# Elastic-scattering correction for Auger intensities

For uniform isotropic emission in a half-space, the no-loss intensity relative to the straight-line model is

$$R(\theta)=\frac{I(\theta)}{I_{\rm SL}}=\sqrt{1-w}\;H(\cos\theta,w),\qquad w=\frac{\lambda_{\rm in}}{\lambda_{\rm in}+\lambda_{\rm tr}}. \tag{1}$$

Here $\theta$ is the emission angle from the surface normal, $\lambda_{\rm in}$ the inelastic and $\lambda_{\rm tr}$ the transport mean free path, and $0<w<1$. Chandrasekhar's function $H(\mu)\equiv H(\mu,w)$ is the positive continuous solution on $0\le\mu\le1$ of

$$H(\mu)=1+\frac w2\,\mu H(\mu)\int_0^1\frac{H(\nu)}{\mu+\nu}\,d\nu,\qquad \frac w2\int_0^1H(\nu)\,d\nu<1. \tag{2}$$

## The transport problem

Let $q$ be the number of electrons emitted per volume, time and solid angle. The intensity $I$ counts no-loss electrons per time, solid angle and area perpendicular to their motion. An inelastic event removes an electron from the count. Elastic scattering is replaced by isotropic scattering with mean free path $\lambda_{\rm tr}$.

Measure depth as $\tau=z/\lambda_t$, with $1/\lambda_t=1/\lambda_{\rm in}+1/\lambda_{\rm tr}$, and let $\mu$ be the direction cosine to the outward normal. Since $\lambda_t/\lambda_{\rm tr}=w$ and $\lambda_t=(1-w)\lambda_{\rm in}$,

$$\mu\frac{\partial I}{\partial\tau}=I-S,\qquad S(\tau)=(1-w)B+\frac w2\int_{-1}^{1}I(\tau,\nu)\,d\nu,\qquad B=q\lambda_{\rm in}. \tag{3}$$

No electrons enter from the vacuum, and the surface neither refracts nor reflects. The emerging intensity is therefore

$$I(0,\mu)=\int_0^\infty S(\tau)\,e^{-\tau/\mu}\,\frac{d\tau}{\mu}. \tag{4}$$

The straight-line model keeps $q$ and $\lambda_{\rm in}$ but drops elastic scattering, which gives $I_{\rm SL}=q\lambda_{\rm in}=B$ at every angle. The task is to find $I(0,\mu)/B$.

## Derivation 1: adding a thin layer

A half-space stays the same half-space when a layer of the same material, with optical thickness $\delta$, is put on top. All terms of first order in $\delta$ must therefore cancel.

**Reflection.** Let an incoming intensity $I_{\rm in}(\nu)$, averaged over azimuth, return as

$$I_{\rm out}(\mu)=\frac1\mu\int_0^1K(\mu,\nu)\,I_{\rm in}(\nu)\,d\nu .$$

Take $K$ for a half-space without internal sources. For a beam entering at $\mu_0$, the layer attenuates the entering and leaving beams, which removes $K(1/\mu+1/\mu_0)$ after multiplication by $\mu/\delta$. It also scatters once, and this adds four terms:

- the entering beam is scattered directly outwards;
- the entering beam is scattered inwards and then reflected;
- the reflected beam is scattered outwards;
- the reflected beam is scattered inwards and reflected again.

An isotropic layer source of strength $\sigma$ sends intensity $\sigma\delta/\nu$ along direction $\nu$, so the four terms form a product:

$$K(\mu,\mu_0)\left(\frac1\mu+\frac1{\mu_0}\right)=\frac w2\left[1+\int_0^1K(\mu,\nu)\frac{d\nu}\nu\right]\left[1+\int_0^1K(\nu,\mu_0)\frac{d\nu}\nu\right].$$

Reversing a chain of isotropic scatterings leaves its weight unchanged, so $K$ is symmetric and both brackets are the same function. Call it $h$. Then

$$K(\mu,\mu_0)=\frac w2\frac{\mu\mu_0}{\mu+\mu_0}h(\mu)h(\mu_0),$$

and inserting this into $h(\mu)=1+\int_0^1K(\mu,\nu)\,d\nu/\nu$ gives the integral equation in (2).

**Emission.** Now add the layer to the emitting half-space. Its isotropic source strength is

$$S_0=(1-w)B+\frac w2\int_0^1I(0,\nu)\,d\nu .$$

The layer removes $I(0,\mu)\delta/\mu$. It adds $S_0\delta/\mu$ directly, and the reflected part of its inward emission. Cancellation requires

$$I(0,\mu)=S_0\left[1+\int_0^1K(\mu,\nu)\frac{d\nu}\nu\right]=S_0\,h(\mu). \tag{5}$$

**The constant.** Put $\alpha=\int_0^1h\,d\mu$. Inserting (5) into the definition of $S_0$ gives

$$S_0\left(1-\frac{w\alpha}2\right)=(1-w)B. \tag{6}$$

Since $S_0>0$, the bracket is positive. Thus $h$ also meets the condition in (2), and $h=H$. Integrate (2) over $\mu$ and average the double integral with its copy in which $\mu$ and $\nu$ are exchanged. Because $\mu/(\mu+\nu)+\nu/(\mu+\nu)=1$,

$$\alpha=1+\frac w4\alpha^2\quad\Rightarrow\quad\left(1-\frac{w\alpha}2\right)^2=1-w .$$

The positive root gives $S_0=\sqrt{1-w}\,B$, and (5) becomes (1).

## Derivation 2: Wiener–Hopf factorisation

**Integral equation.** Solving (3) along each direction and averaging over directions gives

$$S(\tau)=(1-w)B+\frac w2\int_0^\infty E_1(|\tau-\tau'|)\,S(\tau')\,d\tau',\qquad E_1(x)=\int_0^1e^{-x/\nu}\,\frac{d\nu}\nu. \tag{7}$$

Because $\frac12\int_{-\infty}^\infty E_1(|x|)\,dx=1$, the integral operator has norm at most $w<1$ on bounded functions, so (7) has one bounded solution.

Define $g(s)=\int_0^\infty S\,e^{-s\tau}d\tau$. For $\tau<0$ let $\psi(\tau)$ denote the integral term of (7), and let $p(s)=\int_{-\infty}^0\psi\,e^{-s\tau}d\tau$. The transform of the kernel is $w\,\mathrm{artanh}(s)/s$, hence

$$\Lambda(s)g(s)=\frac{(1-w)B}s-p(s),\qquad\Lambda(s)=1-w\,\frac{\mathrm{artanh}\,s}s. \tag{8}$$

On $0<s<1$, $\Lambda$ falls from $1-w$ to $-\infty$ and has one zero $k$. The kernel is positive, so its transform at $s$ is bounded in modulus by its value at ${\rm Re}\,s$. Therefore $\Lambda\ne0$ for $|{\rm Re}\,s|<k$. Equation (8) holds for $0<{\rm Re}\,s<k$.

**Factors.** Extend $1/H$ to complex $s=1/\mu$ by

$$F(s)=1-\frac w2\int_0^1\frac{H(\nu)}{1+s\nu}\,d\nu .$$

In the product $F(s)F(-s)$ use

$$\frac1{(1+s\nu)(1-s\nu')}=\frac1{\nu+\nu'}\left[\frac\nu{1+s\nu}+\frac{\nu'}{1-s\nu'}\right].$$

Equation (2) turns each inner integral into $H-1$. The terms containing $H$ cancel, leaving

$$F(s)F(-s)=1-w\int_0^1\frac{d\nu}{1-s^2\nu^2}=\Lambda(s). \tag{9}$$

At $s=0$ this gives $F(0)^2=1-w$, and the condition in (2) selects $F(0)=\sqrt{1-w}$. Moreover,

$$F(s)=\sqrt{1-w}+\frac w2\int_0^1\frac{s\nu}{1+s\nu}H(\nu)\,d\nu, \tag{10}$$

so ${\rm Re}\,F>0$ for ${\rm Re}\,s\ge0$. With (9), $F$ has no zero for ${\rm Re}\,s>-k$.

**Separation.** Divide (8) by $F(-s)$ and move the pole at $s=0$ to the left:

$$F(s)g(s)-\frac{(1-w)B}{sF(0)}=\frac{(1-w)B}s\left[\frac1{F(-s)}-\frac1{F(0)}\right]-\frac{p(s)}{F(-s)} .$$

The left side is analytic for ${\rm Re}\,s>0$, the right side for ${\rm Re}\,s<k$. Together they form an entire function. It tends to zero at infinity on both sides of a line ${\rm Re}\,s=c$ with $0<c<k$, so by Liouville's theorem it vanishes. Thus

$$g(s)=\frac{\sqrt{1-w}\,B}{s\,F(s)} .$$

By (4), $I(0,\mu)=g(1/\mu)/\mu=\sqrt{1-w}\,B\,H(\mu)$, which is (1).

## Numbers for a model metal

On the imaginary axis (9) reads $|F(it)|^2=1-w\arctan(t)/t$. Poisson's formula for $\ln|F|$ in the right half-plane, with $t=\tan x$, gives

$$H(\mu)=\exp\left[-\frac\mu\pi\int_0^{\pi/2}\frac{\ln(1-w\,x\cot x)}{\cos^2x+\mu^2\sin^2x}\,dx\right]. \tag{11}$$

Take a model metal for the copper LMM Auger line at 920 eV, with assumed $\lambda_{\rm in}$ = 1.5 nm and assumed $\lambda_{\rm tr}$ = 4.5 nm. Then $w$ = 0.250, and the results below belong to this model.

| $\theta$ (degrees) | $H$ | $R$ | Intensity deficit (%) |
|---|---|---|---|
| 0 | 1.102 | 0.9542 | 4.58 |
| 60 | 1.079 | 0.9343 | 6.57 |
| 80 | 1.046 | 0.9057 | 9.43 |

As a check that does not use $H$, expand $B-S$ in the six exponentials $e^{-2^n\tau}$, $n=0,\dots,5$, and project (7) onto the same functions. At 60 degrees this gives $R$ = 0.9343.

Equation (10) shows that $1/H>\sqrt{1-w}$ at finite $\mu$, so $R<1$. It also shows that $R$ rises with $\cos\theta$, starting from $\sqrt{1-w}$ at grazing emission. A straight-line evaluation, $q=I/\lambda_{\rm in}$, therefore returns too small an emission density; dividing it by $R(\theta)$ restores $q$.

The intensity falls further below the straight-line value as emission becomes more grazing, and at every angle shown the deficit is larger for a shorter transport mean free path. The curves give $R(\theta)$ from (1) and (11) for three values of $\lambda_{\rm tr}$, with $\lambda_{\rm in}$ held at 1.5 nm.

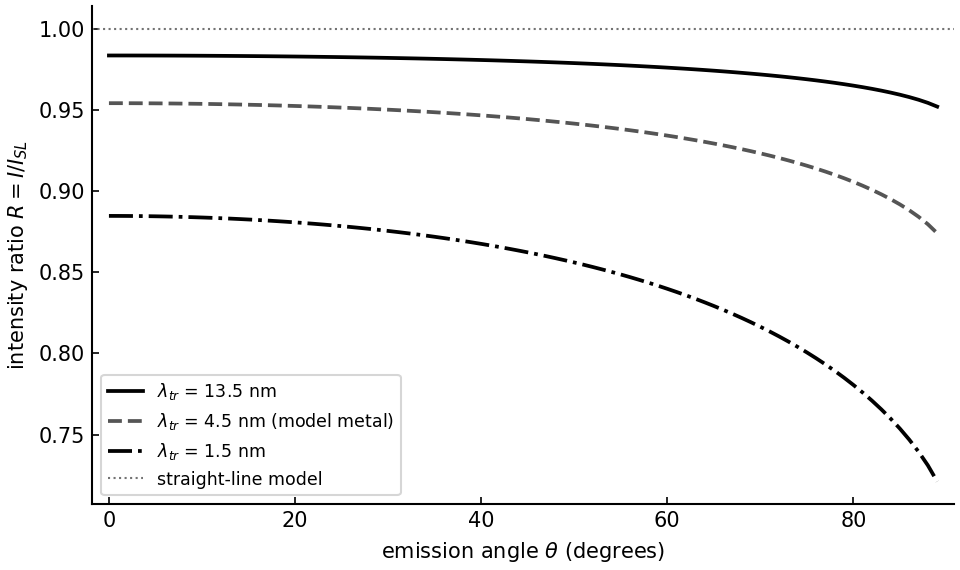

## What each route assumes

**Both routes** assume:

- a flat, homogeneous half-space with uniform, isotropic emission;
- isotropic scattering with mean free path $\lambda_{\rm tr}$, and removal by any inelastic event;
- constant mean free paths up to the surface, no incoming electrons, and no refraction or reflection there;
- $0<w<1$.

**Derivation 1** also uses the invariance of the half-space under an added layer, the first-order limit $\delta\to0$, and the reciprocity of isotropic scattering. It obtains equation (2) from the reflection problem and needs no solution for $S$ at depth.

**Derivation 2** also uses a bounded source function and the analytic properties of its transform. It takes a solution $H$ of (2) as given, which Derivation 1 supplies. It needs neither the layer argument nor the reflection function.